\paragraph{1. The result and what it presumes.}
A flat silicon surface carries an oxide of thickness $x_0\ge 0$ when a plasma starts to oxidise it at time $t=0$. Let $x(t)$ be the oxide thickness at a later time, and let $s(t)$ be the depth by which the silicon surface has receded once the oxide is stripped. The comments below derive
\begin{equation}
x(t)=b\ln\!\left[e^{x_0/b}+\frac{Rt}{b}\right],\qquad
s(t)=\alpha\,[x(t)-x_0].
\label{main}
\end{equation}
The premises are these.
\begin{enumerate}
\item The oxide is laterally uniform, so that one thickness describes it.
\item Oxidation adds oxide thickness at the rate $R\,e^{-x/b}$, with positive constants $R$ (a thickness per time) and $b$ (a length).
\item No oxide is lost while the plasma acts. Comment 10 lifts this premise.
\item New oxide holds $n_{\rm ox}$ silicon atoms per volume and the crystal holds $n_{\rm Si}$. Each silicon atom that leaves the crystal enters the new oxide.
\item The strip removes all oxide and no silicon.
\end{enumerate}
The constant $\alpha$ is the ratio $n_{\rm ox}/n_{\rm Si}$, as comment 5 shows.

\paragraph{2. Where an exponential rate can come from.}
Premise 2 follows from a simple transport model. Oxygen atoms enter the outer face of the oxide with flux $J_0$ and travel straight towards the silicon. In each layer of thickness $dy$ a fraction $dy/b$ of them recombines into molecules, which leave without forming oxide. The flux at depth $y$ then obeys
\begin{equation}
\frac{dJ}{dy}=-\frac{J}{b},\qquad J(y)=J_0\,e^{-y/b}.
\end{equation}
Let every atom that reaches the silicon react there, and let the flux profile adjust to the current thickness at once. One formula unit SiO$_2$ takes up two oxygen atoms and contains one silicon atom. In a time $dt$ the arriving atoms therefore form $J(x)\,dt/2$ units per area, and these fill a thickness $J(x)\,dt/(2n_{\rm ox})$. Hence
\begin{equation}
\frac{dx}{dt}=\frac{J(x)}{2n_{\rm ox}}=R\,e^{-x/b},\qquad R=\frac{J_0}{2n_{\rm ox}} .
\label{rate}
\end{equation}
In this model $b$ is the mean distance that an atom travels in the oxide before it recombines, provided the oxide is thick enough not to cut the path short. The later comments use the rate law in \eqref{rate} and not the transport model behind it.

\paragraph{3. What $R$ is, and what it is not.}
The constant $R$ is the growth rate extrapolated to zero thickness. The rate at the start of the exposure is $R\,e^{-x_0/b}$, which is smaller than $R$ whenever $x_0>0$. Inserting the measured starting rate for $R$ in \eqref{main} would count the protection by the initial oxide twice.

The value of $R$ also depends on where the thickness scale has its zero. Suppose that a gauge reports $x'=x+c$ with a constant offset $c$. The same physical rate is then written
\begin{equation}
R\,e^{-x/b}=R'\,e^{-x'/b},\qquad R'=R\,e^{c/b}.
\end{equation}
An offset thus changes the fitted $R$ by a factor and leaves $b$ as it is. If $R'$ is used together with $x_0'=x_0+c$, both terms in the bracket of \eqref{main} gain the factor $e^{c/b}$. The difference $x-x_0$, and with it the recess, is unchanged. If $R'$ is combined with $x_0$ from another scale, this cancellation is lost.

\paragraph{4. The integration, without a division to justify.}
Define $u=e^{x/b}$. The map from $x$ to $u$ is one-to-one, so nothing is lost by the change of variable. The chain rule and \eqref{rate} give
\begin{equation}
\frac{du}{dt}=\frac{u}{b}\,\frac{dx}{dt}
=\frac{u}{b}\,\frac{R}{u}=\frac{R}{b}.
\label{linear}
\end{equation}
The nonlinear equation for $x$ has become the statement that $u$ grows at a constant rate. Its solution with $u(0)=e^{x_0/b}$ is
\begin{equation}
u(t)=e^{x_0/b}+\frac{Rt}{b}.
\end{equation}
The right side is positive for $t\ge0$, so the logarithm exists, and $x=b\ln u$ is the first part of \eqref{main}. A function on an interval is fixed by its derivative and its initial value, so this is the one solution with the given start.

Equation \eqref{linear} also covers a plasma whose strength varies. If $R$ depends on time while $b$ stays constant, integration replaces $Rt$ by
\begin{equation}
\Phi(t)=\int_0^t R(t')\,dt' .
\end{equation}
Two exposures with the same $\Phi$ and the same $x_0$ end at the same thickness, whatever the order of their strong and weak periods.

\paragraph{5. Why the recess is a fraction of the added oxide.}
Consider an area $A$. The added oxide has the volume $A(x-x_0)$ and holds $n_{\rm ox}A(x-x_0)$ silicon atoms. The crystal has lost the volume $As$, which held $n_{\rm Si}As$ atoms. Premise 4 makes the two numbers equal:
\begin{equation}
n_{\rm Si}\,s=n_{\rm ox}\,(x-x_0),\qquad
s=\alpha\,(x-x_0),\qquad \alpha=\frac{n_{\rm ox}}{n_{\rm Si}} .
\label{balance}
\end{equation}
For assumed densities $n_{\rm ox}=$ 22 nm$^{-3}$ and $n_{\rm Si}=$ 50 nm$^{-3}$ the ratio is $\alpha=$ 0.44.

The remaining part of the added thickness lies outside the old oxide surface. Place the origin at the initial interface between silicon and oxide and count outward as positive. The outer oxide surface moves from $x_0$ to $x-s$, a displacement of
\begin{equation}
x-s-x_0=(1-\alpha)(x-x_0).
\end{equation}
The structure with its oxide has therefore become wider (for $\alpha<1$) while the silicon inside has become narrower. A width measured before the strip changes in the opposite sense to the width of the silicon.

The ratio $\alpha$ belongs in \eqref{balance} because $x-x_0$ is a thickness of oxide and $s$ a thickness of silicon. The constant $R$ is a rate of oxide thickness. If a rate constant $R_{\rm Si}$ is instead quoted as silicon consumed per time, it has to be converted by $R=R_{\rm Si}/\alpha$ before it enters the logarithm.

\paragraph{6. From which surface the recess is counted.}
The $s$ of \eqref{main} is counted from the silicon surface that lay under the oxide at $t=0$. It measures the damage done by the exposure. A different reference gives a different number if the initial oxide was itself grown from the silicon. With the same density $n_{\rm ox}$, that earlier growth consumed a silicon thickness $\alpha x_0$. Counted from the original bare surface, the recess is then
\begin{equation}
\alpha x_0+\alpha(x-x_0)=\alpha x .
\end{equation}
If the initial oxide was deposited without consuming silicon, the original surface and the surface at $t=0$ coincide, and the recess is $\alpha(x-x_0)$ from either.

\paragraph{7. The time hidden in the logarithm.}
Taking $e^{x_0/b}$ out of the bracket in \eqref{main} gives
\begin{equation}
s(t)=\alpha b\ln\!\left(1+\frac{t}{t_0}\right),\qquad
t_0=\frac{b}{R}\,e^{x_0/b}.
\label{compact}
\end{equation}
The time $t_0$ equals $b$ divided by the starting rate $R\,e^{-x_0/b}$. It is the time in which the oxide would gain the thickness $b$ if the starting rate persisted. The initial oxide acts on the recess through $t_0$ alone, and each additional thickness $b$ of it multiplies $t_0$ by $e$.

The expansion of the logarithm at small $t/t_0$ begins
\begin{equation}
s(t)=\alpha b\left[\frac{t}{t_0}-\frac{t^2}{2t_0^2}+\cdots\right].
\end{equation}
The first term is $\alpha R\,e^{-x_0/b}\,t$, so the recess starts linearly in time. For any $t>0$ the identity
\begin{equation}
s(t)=\alpha b\ln\frac{Rt}{b}-\alpha x_0+\alpha b\ln\!\left(1+\frac{t_0}{t}\right)
\label{late}
\end{equation}
separates the late behaviour. Since $0<\ln(1+w)<w$ for $w>0$, the last term lies between zero and $\alpha b\,t_0/t$ and vanishes at long times. There a tenfold longer exposure adds a recess that tends to $\alpha b\ln 10$. The word ``logarithmic'' thus describes times long compared with $t_0$.

Solving \eqref{compact} for the time gives the exposure that uses up a permitted recess $s$:
\begin{equation}
t=t_0\left(e^{s/(\alpha b)}-1\right).
\end{equation}

\paragraph{8. How errors in the inputs pass into the recess.}
Differentiation of \eqref{main}, with the definition of $t_0$, yields
\begin{equation}
\frac{\partial x}{\partial x_0}=\frac{t_0}{t+t_0},\qquad
\frac{\partial s}{\partial x_0}=-\alpha\,\frac{t}{t+t_0},\qquad
R\,\frac{\partial s}{\partial R}=\alpha b\,\frac{t}{t+t_0}.
\end{equation}
The first derivative tends to zero at long times: surfaces that started with different oxides approach the same final thickness. The second tends to $-\alpha$: the difference between the initial oxides then reappears, multiplied by $\alpha$, as a difference between the recesses. A uniform final oxide is therefore no proof of a uniform recess. The third derivative stays below $\alpha b$, so a small relative error $\delta$ in $R$ shifts the recess, to first order, by less than $\alpha b\,|\delta|$.

\paragraph{9. Interrupting the exposure.}
Let the plasma act for a time $t_1$, pause, and act again for $t_2$, with the oxide left in place. The second period starts from the thickness $x(t_1)$, and its characteristic time is
\begin{equation}
\frac{b}{R}\,e^{x(t_1)/b}=t_0+t_1 .
\end{equation}
The two recesses add up to
\begin{equation}
\alpha b\ln\frac{t_0+t_1}{t_0}+\alpha b\ln\frac{t_0+t_1+t_2}{t_0+t_1}
=\alpha b\ln\!\left(1+\frac{t_1+t_2}{t_0}\right),
\end{equation}
which is the recess of one uninterrupted exposure. The pause has no effect.

The outcome differs if the oxide is stripped in each pause. Start from bare silicon, divide the total time $t$ into $N$ equal parts, and strip after each. Every part begins with $x_0=0$, so the total recess is
\begin{equation}
s_N=N\alpha b\ln\!\left(1+\frac{Rt}{Nb}\right).
\end{equation}
Treat $N$ as a continuous variable and write $y=Rt/(Nb)$. Then
\begin{equation}
\frac{ds_N}{dN}=\alpha b\left[\ln(1+y)-\frac{y}{1+y}\right].
\end{equation}
The bracket vanishes at $y=0$ and has the derivative $y/(1+y)^2>0$, so it is positive for $y>0$. Each further strip raises the total recess, and for $N\to\infty$ it tends to $\alpha Rt$. The logarithm is thus owed to the oxide that stays on the surface.

\paragraph{10. What ``negligible oxide loss'' has to mean.}
Let the plasma also remove oxide at a constant rate $k$, with $0<k<R$. The net thickness then obeys
\begin{equation}
\frac{dx}{dt}=R\,e^{-x/b}-k .
\end{equation}
At $x=0$ the right side is positive, so the oxide never disappears. The removed oxide carries silicon away, and the atom balance must count it. Define $y=x+kt$, so that $y-x_0$ is the thickness of all oxide formed since $t=0$. The recess is $s_k=\alpha(y-x_0)$, and
\begin{equation}
\frac{dy}{dt}=R\,e^{-y/b}\,e^{kt/b},\qquad
\frac{d}{dt}\,e^{y/b}=\frac{R}{b}\,e^{kt/b}.
\end{equation}
Integration from $y(0)=x_0$ gives
\begin{equation}
e^{y/b}=e^{x_0/b}+\frac{R}{k}\left(e^{kt/b}-1\right),
\end{equation}
and division by $e^{x_0/b}$ leads to
\begin{equation}
s_k(t)=\alpha b\ln\!\left[1+\frac{b}{k t_0}\left(e^{kt/b}-1\right)\right].
\label{loss}
\end{equation}
For $k\to0$ the factor $(b/k)(e^{kt/b}-1)$ tends to $t$, and \eqref{compact} returns.

The size of the correction follows from the inequality $q\le e^q-1\le q\,e^q$ for $q=kt/b\ge0$. Its left part shows that $s_k\ge s$. Its right part bounds the bracket in \eqref{loss} by $1+(t/t_0)e^q$, which is at most $e^q(1+t/t_0)$. Taking the logarithm gives
\begin{equation}
s(t)\le s_k(t)\le s(t)+\alpha kt .
\label{bound}
\end{equation}
Oxide loss may be neglected within a tolerance $\varepsilon$ for the recess if $\alpha kt\le\varepsilon$. The error has a definite sign: the lossless formula underestimates the recess. At long times the net thickness tends to $b\ln(R/k)$, where growth balances loss, and the silicon then recedes at the constant rate $\alpha k$.

\paragraph{11. From a flat surface to a fin.}
During dummy-gate removal an etch front moves down along a silicon fin that is covered by a thin oxide. Let the front be horizontal and descend at a constant speed $v$. Let the overetch begin when it reaches the base of the fin and last for a time $t_{\rm e}$. The material below the front blocks oxidation. A side-wall element at height $z$ above the base is then exposed for
\begin{equation}
t(z)=t_{\rm e}+\frac{z}{v}.
\end{equation}
Let $R$, $b$ and $x_0$ be the same at all heights, let each side wall oxidise as a flat surface, and let the oxides of neighbouring fins stay apart. Both walls recede, so a fin of initial width $W_0$ has after the strip the width
\begin{equation}
W(z)=W_0-2\alpha b\ln\!\left(1+\frac{t_{\rm e}+z/v}{t_0}\right),
\label{width}
\end{equation}
provided this is positive. The formula applies to heights below the top corners, where the top face does not contribute. The fin is narrower at height $z$ than at its base by
\begin{equation}
W(0)-W(z)=2\alpha b\ln\frac{t_0+t_{\rm e}+z/v}{t_0+t_{\rm e}} .
\label{taper}
\end{equation}
With the other parameters fixed, a longer overetch reduces this difference, because the fraction in \eqref{taper} falls towards one, while it increases the recess at every height.

\paragraph{12. Numerical illustration: a fin during dummy-gate removal.}
The model fin has an initial width of 6 nm and an initial oxide of 1.0 nm. The front descends at 2 nm/s, and the overetch lasts 30 s. The rate parameters are assumed: $R=$ 0.5 nm/s and $b=$ 0.8 nm. The densities assumed in comment 5 give $\alpha=$ 0.44. The results belong to this model.

The characteristic time in \eqref{compact} is $t_0=$ 5.58 s. At the base the oxide grows to 2.48 nm, and the recess per wall is 0.652 nm. At a height of 40 nm the exposure lasts 50 s, the oxide reaches 2.84 nm, and the recess per wall is 0.809 nm. Equation \eqref{width} then gives these silicon widths after the strip:
\begin{center}
\begin{tabular}{lcc}
Position & Recess per wall (nm) & Silicon width (nm)\\
\hline
Base & 0.652 & 4.70\\
Height 40 nm & 0.809 & 4.38
\end{tabular}
\end{center}
The fin is narrower at the upper position by 0.314 nm.

For an assumed oxide loss rate $k=$ 0.002 nm/s, the bound \eqref{bound} limits the correction at the upper position to 0.0440 nm per wall. Equation \eqref{loss} gives a recess of 0.829 nm there, which exceeds the lossless value by 0.0201 nm and so respects the bound.

The curves of recess against the logarithm of time bend upward and then approach parallel straight lines, which lie lower for a thicker initial oxide. They show the lossless recess \eqref{compact} for three values of $x_0$, with $R=$ 0.5 nm/s, $b=$ 0.8 nm and $\alpha=$ 0.44 held fixed. The middle curve belongs to the initial oxide of the model fin.

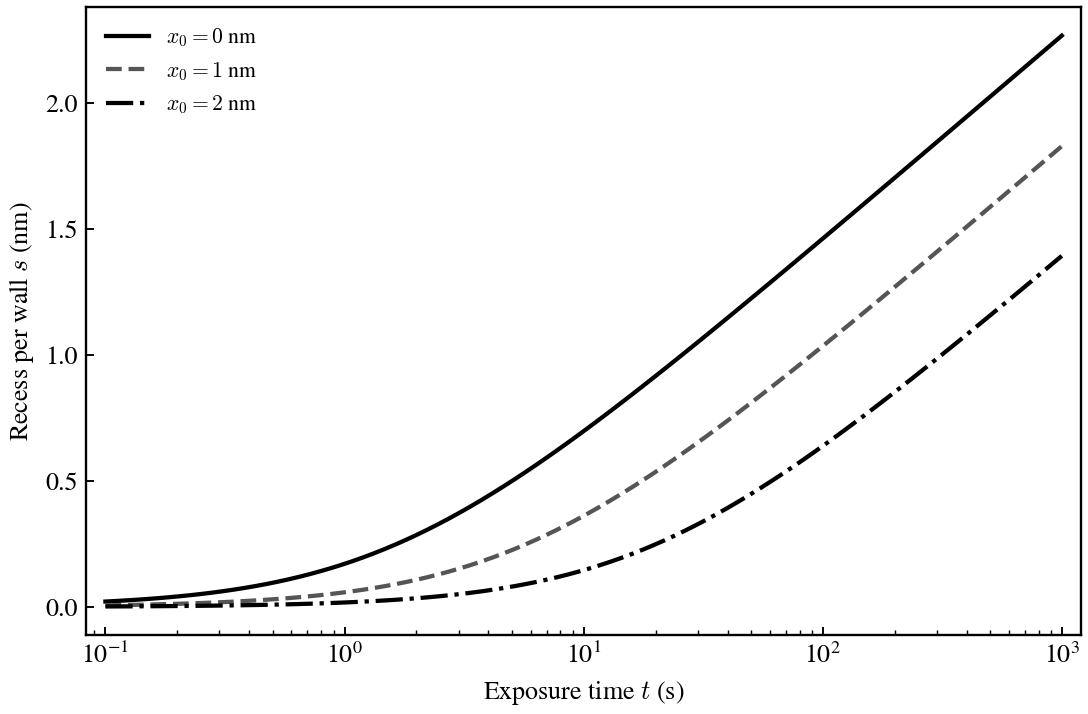

